\section*{Ozone--TEOS deposition: temperature of maximum growth rate}

\subsection*{Question}

A silicon dioxide film grows from tetraethoxysilane (TEOS) and ozone in a stirred, isothermal reactor with a large gap above the wafer. TEOS forms a depositing intermediate in the gas with rate constant $k_1$. The intermediate is captured by the surface with rate constant $k_s$, is lost to non-depositing products with rate constant $k_p$, or leaves with the gas. All steps are first order, the mean residence time is $\tau$, and $k_s$ does not depend on temperature. Show that the growth rate peaks at the temperature where
\begin{equation}
\frac{E_1}{1+k_1\tau}=\frac{E_p k_p\tau}{1+(k_s+k_p)\tau}.
\label{eq:result}
\end{equation}

(a) Derive the condition from species balances. [8 marks]

(b) Derive it again from the fate of single molecules. [8 marks]

(c) State what each route assumes. [4 marks]

(d) Find how the gap height moves the peak, and evaluate a model reactor. [5 marks]

\subsection*{Conventions}

The gas volume is $V$ and the volumetric flow, referred to reactor conditions, is $Q$, both at the inlet and at the outlet. Hence $\tau=V/Q$. The feed concentration of TEOS, also referred to reactor conditions, is $c_0$. The quantities $V$, $Q$ and $c_0$ are held fixed while the temperature $T$ is varied. The ozone concentration is held fixed too and is contained in $k_1$. The two activated rate constants are
\begin{equation}
k_1=A_1e^{-E_1/RT},\qquad k_p=A_pe^{-E_p/RT},
\label{eq:arr}
\end{equation}
with constant prefactors and constant positive molar activation energies.

The capturing area is $S$, and the molar capture flux is $v_s c_I$, where $c_I$ is the concentration of the intermediate and $v_s$ is a temperature-independent capture velocity. Dividing the capture rate $Sv_sc_I$ by $Vc_I$ gives
\begin{equation}
k_s=v_s\frac{S}{V}.
\label{eq:ks}
\end{equation}
Each intermediate carries one silicon atom and adds one SiO$_2$ unit to the film. The film contains a fixed amount $n_f$ of such units per volume, in moles. The growth rate, as thickness per time, is therefore
\begin{equation}
G=\frac{v_s c_I}{n_f}.
\label{eq:growth}
\end{equation}

\subsection*{(a) First derivation: species balances}

\textbf{Step 1: concentrations.} In a stirred reactor the outlet concentrations equal those inside. At steady state, the TEOS concentration $c_A$ obeys
\begin{equation}
\frac{c_0-c_A}{\tau}-k_1c_A=0,
\qquad\text{so}\qquad
c_A=\frac{c_0}{1+k_1\tau}.
\label{eq:ca}
\end{equation}
The feed contains no intermediate. Its balance equates formation with outflow, capture and parasitic loss:
\begin{equation}
k_1c_A=\left(\frac1\tau+k_s+k_p\right)c_I.
\label{eq:ibalance}
\end{equation}
Inserting $c_A$ and multiplying by $\tau$ gives
\begin{equation}
c_I=\frac{c_0k_1\tau}{(1+k_1\tau)\,[1+(k_s+k_p)\tau]}.
\label{eq:ci}
\end{equation}

\textbf{Step 2: logarithmic derivative.} By \eqref{eq:growth}, $G$ is $c_I$ times a factor that does not depend on temperature. Hence
\begin{equation}
\ln G=\text{const}+\ln k_1-\ln(1+k_1\tau)-\ln[1+(k_s+k_p)\tau].
\label{eq:log}
\end{equation}
The Arrhenius laws give
\begin{equation}
\frac{dk_1}{dT}=\frac{E_1}{RT^2}k_1,\qquad
\frac{dk_p}{dT}=\frac{E_p}{RT^2}k_p.
\label{eq:dk}
\end{equation}
Differentiation of \eqref{eq:log} at fixed $k_s$ and $\tau$ therefore yields
\begin{equation}
\frac{d\ln G}{dT}=\frac1{RT^2}\left[E_1-\frac{E_1k_1\tau}{1+k_1\tau}
-\frac{E_pk_p\tau}{1+(k_s+k_p)\tau}\right].
\label{eq:dlog1}
\end{equation}
The first two terms combine, because $1-k_1\tau/(1+k_1\tau)=1/(1+k_1\tau)$:
\begin{equation}
\frac{d\ln G}{dT}=\frac{D(T)}{RT^2},\qquad
D(T)=\frac{E_1}{1+k_1\tau}-\frac{E_pk_p\tau}{1+(k_s+k_p)\tau}.
\label{eq:D}
\end{equation}
Setting $D=0$ gives \eqref{eq:result}.

\textbf{Step 3: the stationary point is a maximum.} As $T$ rises, $k_1$ rises, so the first term of $D$ falls. The second term can be written as
\begin{equation}
\frac{E_pk_p\tau}{1+k_s\tau+k_p\tau}
=E_p\left(1-\frac{1+k_s\tau}{1+k_s\tau+k_p\tau}\right),
\label{eq:rise}
\end{equation}
which rises with $k_p$ and hence with $T$. Thus $D$ decreases strictly and has at most one zero. Below that zero $G$ increases, and above it $G$ decreases. The zero is therefore the single, global maximum of $G$.

For $T\to0$ both activated rate constants vanish and $D\to E_1>0$. For $T\to\infty$ they tend to $A_1$ and $A_p$. A zero at finite temperature therefore exists if and only if
\begin{equation}
\frac{E_1}{1+A_1\tau}<\frac{E_pA_p\tau}{1+(k_s+A_p)\tau}.
\label{eq:exist}
\end{equation}
Under this condition the growth rate has its peak where \eqref{eq:result} holds.

\subsection*{(b) Second derivation: fate of a single molecule}

\textbf{Step 1: probability of deposition.} Follow one TEOS molecule from its entry. Stirring makes its chance of leaving in a short time $dt$ equal to $Q\,dt/V=dt/\tau$, whatever its age. Its chance of conversion in the same interval is $k_1dt$. The probability that neither event has happened by time $t$ is $e^{-(k_1+1/\tau)t}$. The probability that conversion comes before exit is thus
\begin{equation}
P_1=\int_0^\infty k_1e^{-(k_1+1/\tau)t}\,dt
=\frac{k_1}{k_1+1/\tau}=\frac{k_1\tau}{1+k_1\tau}.
\label{eq:p1}
\end{equation}

Restart the clock at conversion. The intermediate now faces three competing events: exit, capture and parasitic loss. Their chances per time are $1/\tau$, $k_s$ and $k_p$, and none depends on the time already spent in the reactor. The probability that capture comes first is
\begin{equation}
P_2=\int_0^\infty k_se^{-(k_s+k_p+1/\tau)t}\,dt
=\frac{k_s\tau}{1+(k_s+k_p)\tau}.
\label{eq:p2}
\end{equation}
Since the second stage has no memory of the first, the fraction of fed molecules that ends in the film is
\begin{equation}
Y=P_1P_2.
\label{eq:y}
\end{equation}
The feed supplies $Qc_0$ moles per time. In stationary operation the mean deposition rate is $Qc_0Y$, spread over the area $S$, and so
\begin{equation}
G=\frac{Qc_0}{Sn_f}\,Y.
\label{eq:gy}
\end{equation}
The prefactor does not depend on temperature. Maximising $G$ is the same as maximising $Y$, or minimising $1/Y$.

\textbf{Step 2: a sum of exponentials.} Use the variable $\beta=1/(RT)$ and the abbreviations
\begin{equation}
q=k_1\tau,\qquad p=k_p\tau,\qquad b=1+k_s\tau .
\label{eq:abbr}
\end{equation}
The temperature-independent factor $k_s\tau$ is moved to the left, which leaves the function to be minimised:
\begin{equation}
\Phi(\beta)=\frac{k_s\tau}{Y}
=\left(1+\frac1q\right)(b+p)
=b+\frac bq+p+\frac pq .
\label{eq:phi}
\end{equation}
Here $1/q$ is proportional to $e^{E_1\beta}$, $p$ to $e^{-E_p\beta}$, and $p/q$ to $e^{(E_1-E_p)\beta}$. Each term is a constant or an exponential with a positive coefficient. Two differentiations give
\begin{equation}
\Phi''(\beta)=\frac{bE_1^2}{q}+E_p^2p+(E_1-E_p)^2\frac pq>0 .
\label{eq:convex}
\end{equation}
The function $\Phi$ is strictly convex. Any stationary point is its unique global minimum and hence the unique global maximum of $G$.

\textbf{Step 3: the minimum.} The first derivative is
\begin{equation}
\Phi'(\beta)=\frac{bE_1}{q}-E_pp+(E_1-E_p)\frac pq
=\frac{E_1(b+p)-E_pp(1+q)}{q}.
\label{eq:phiprime}
\end{equation}
Its zero satisfies
\begin{equation}
E_1(b+p)=E_pp(1+q).
\label{eq:product}
\end{equation}
Division by $(1+q)(b+p)$ gives
\begin{equation}
\frac{E_1}{1+q}=\frac{E_pp}{b+p},
\label{eq:short}
\end{equation}
which is \eqref{eq:result} in the abbreviations \eqref{eq:abbr}.

For $\beta\to\infty$ the term $b/q$ grows without bound, so $\Phi'$ is positive there. A minimum at $\beta>0$ therefore exists if and only if $\Phi'$ is negative as $\beta\to0$. In that limit $q\to A_1\tau$ and $p\to A_p\tau$, and the numerator of \eqref{eq:phiprime} gives
\begin{equation}
E_1[1+(k_s+A_p)\tau]<E_pA_p\tau(1+A_1\tau).
\label{eq:exist2}
\end{equation}
This is the existence condition of the second route.

\subsection*{(c) What each route assumes}

\textbf{Both routes.} The reactor is isothermal and perfectly stirred. Conversion, capture and parasitic loss are first order and irreversible. The residence time, the feed concentration, the ozone concentration, the capture velocity and the film density stay fixed while the temperature changes. The two activated rate constants follow \eqref{eq:arr}.

\textbf{First route.} The concentrations are continuous quantities at steady state, and the outlet has the composition of the reactor. Step 2 uses the activation energies through \eqref{eq:dk} at the temperature considered. The stationarity condition thus also holds for differentiable rate constants that do not follow \eqref{eq:arr}, if one defines $E_i=RT^2\,d\ln k_i/dT$ at that temperature. Step 3 uses constant positive activation energies to prove that the stationary point is unique and a maximum.

\textbf{Second route.} Each molecule meets its possible events independently of the other molecules, with chances per time that do not depend on its age. Perfect stirring enters through the constant exit chance $1/\tau$, and first-order kinetics through the constant reaction chances. Equation \eqref{eq:gy} takes the mean over many molecules in stationary operation. No concentration of the intermediate is calculated. Constant activation energies enter in Step 2, where they turn $\Phi$ into a sum of exponentials and make it convex.

\subsection*{(d) Large gap and model reactor}

\textbf{Shift of the peak.} Let one wafer face capture the intermediate, and let the opposite face and the side walls be inert. For a gap of height $H$ the gas volume is $V=SH$, and \eqref{eq:ks} becomes
\begin{equation}
k_s=\frac{v_s}{H}.
\label{eq:gap}
\end{equation}
A larger gap has a lower surface-to-volume ratio and a smaller $k_s$. To find the shift at fixed $\tau$, differentiate \eqref{eq:product} along the peak. With $dq=-E_1q\,d\beta$ and $dp=-E_pp\,d\beta$,
\begin{equation}
E_1\,db=\left[E_1E_pp-E_p^2p(1+q)-E_1E_ppq\right]d\beta .
\label{eq:implicit}
\end{equation}
Replacing $E_pp(1+q)$ by $E_1(b+p)$ reduces the bracket to $-E_1E_p(b+pq)$. Since $db=\tau\,dk_s$ and $d\beta=-dT/(RT^2)$, the peak temperature $T_m$ obeys
\begin{equation}
\frac{dT_m}{dk_s}
=\frac{RT_m^2\,\tau}{E_p\,(1+k_s\tau+k_1k_p\tau^2)}>0 ,
\label{eq:shift}
\end{equation}
with $k_1$ and $k_p$ taken at $T_m$. A larger gap, at fixed $\tau$ and $v_s$, moves the peak to a lower temperature. For $H\to\infty$ the capture constant vanishes and the condition becomes
\begin{equation}
\frac{E_1}{1+k_1\tau}=\frac{E_pk_p\tau}{1+k_p\tau}.
\label{eq:limit}
\end{equation}
By \eqref{eq:shift}, the solution of \eqref{eq:limit} is a lower bound for $T_m$ at finite $H$.

\textbf{Numbers.} Take a model reactor with $\tau=$ 2~s and $H=$ 50~mm. Its assumed capture velocity is 5~mm/s, so that $k_s=$ 0.100~s$^{-1}$. At the reference temperature 650~K the assumed rate constants are $k_1=$ 0.5~s$^{-1}$ and $k_p=$ 0.5~s$^{-1}$. The assumed activation energies are $E_1=$ 80~kJ/mol and $E_p=$ 120~kJ/mol. Writing $T_r$ for the reference temperature, \eqref{eq:arr} reads
\begin{equation}
k_i(T)=k_i(T_r)\exp\left[-\frac{E_i}{R}\left(\frac1T-\frac1{T_r}\right)\right],
\qquad i=1,p .
\label{eq:ref}
\end{equation}

The root of \eqref{eq:result} is $T_m=$ 640.1~K. There $k_1\tau=$ 0.795 and $k_p\tau=$ 0.709, and \eqref{eq:y} gives a deposited fraction $Y=$ 0.0464. The table lists both sides of \eqref{eq:result} and the growth rate relative to its maximum $G_m$.

\begin{center}
\begin{tabular}{cccc}
$T$ (K) & left side (kJ/mol) & right side (kJ/mol) & $G/G_m$\\
\hline
600 & 62.0 & 13.9 & 0.716\\
640.1 & 44.6 & 44.6 & 1\\
680 & 27.4 & 82.7 & 0.734
\end{tabular}
\end{center}

Below the peak the left side is the larger, so $G$ rises with temperature. Above the peak the right side is the larger, so $G$ falls.

With the gap reduced to 5~mm at the same $\tau$ and $v_s$, the peak lies at 658.0~K. In the limit \eqref{eq:limit} it lies at 636.6~K. At the large gap, \eqref{eq:shift} gives a slope $dT_m/dk_s=$ 32.2~K\,s. These temperatures belong to the model reactor, since they rest on the assumed rate constants, activation energies and capture velocity.

The growth rate $G$, divided by its maximum $G_m$ at the same gap, is plotted against temperature for gaps of 50~mm and 5~mm, with $\tau=$ 2~s and $v_s=$ 5~mm/s held fixed. Each curve has a single peak, marked by a vertical line, and the peak for the larger gap lies at the lower temperature.

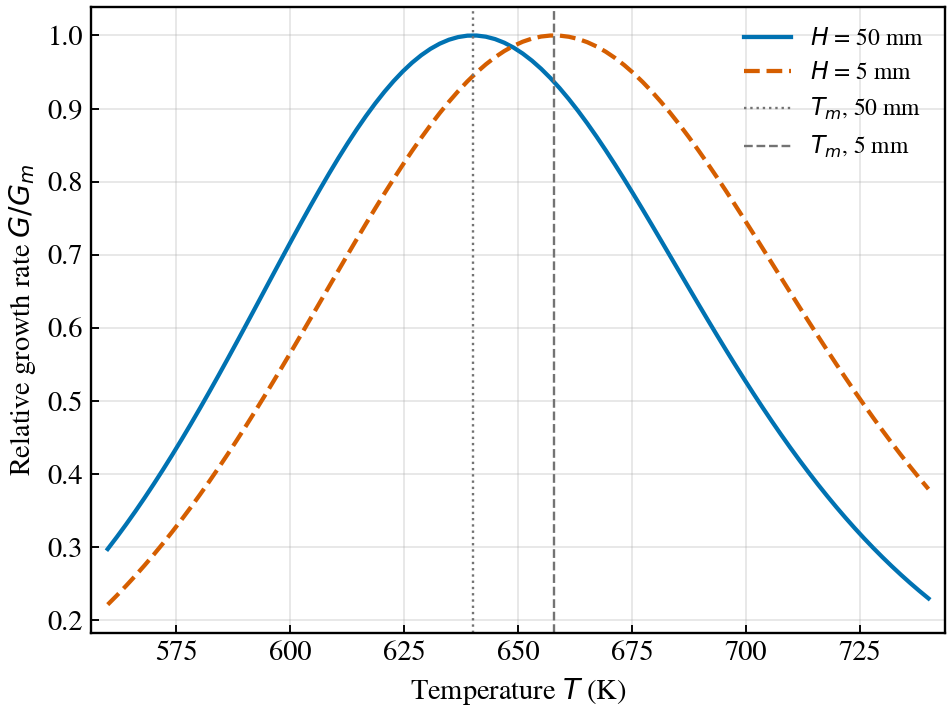

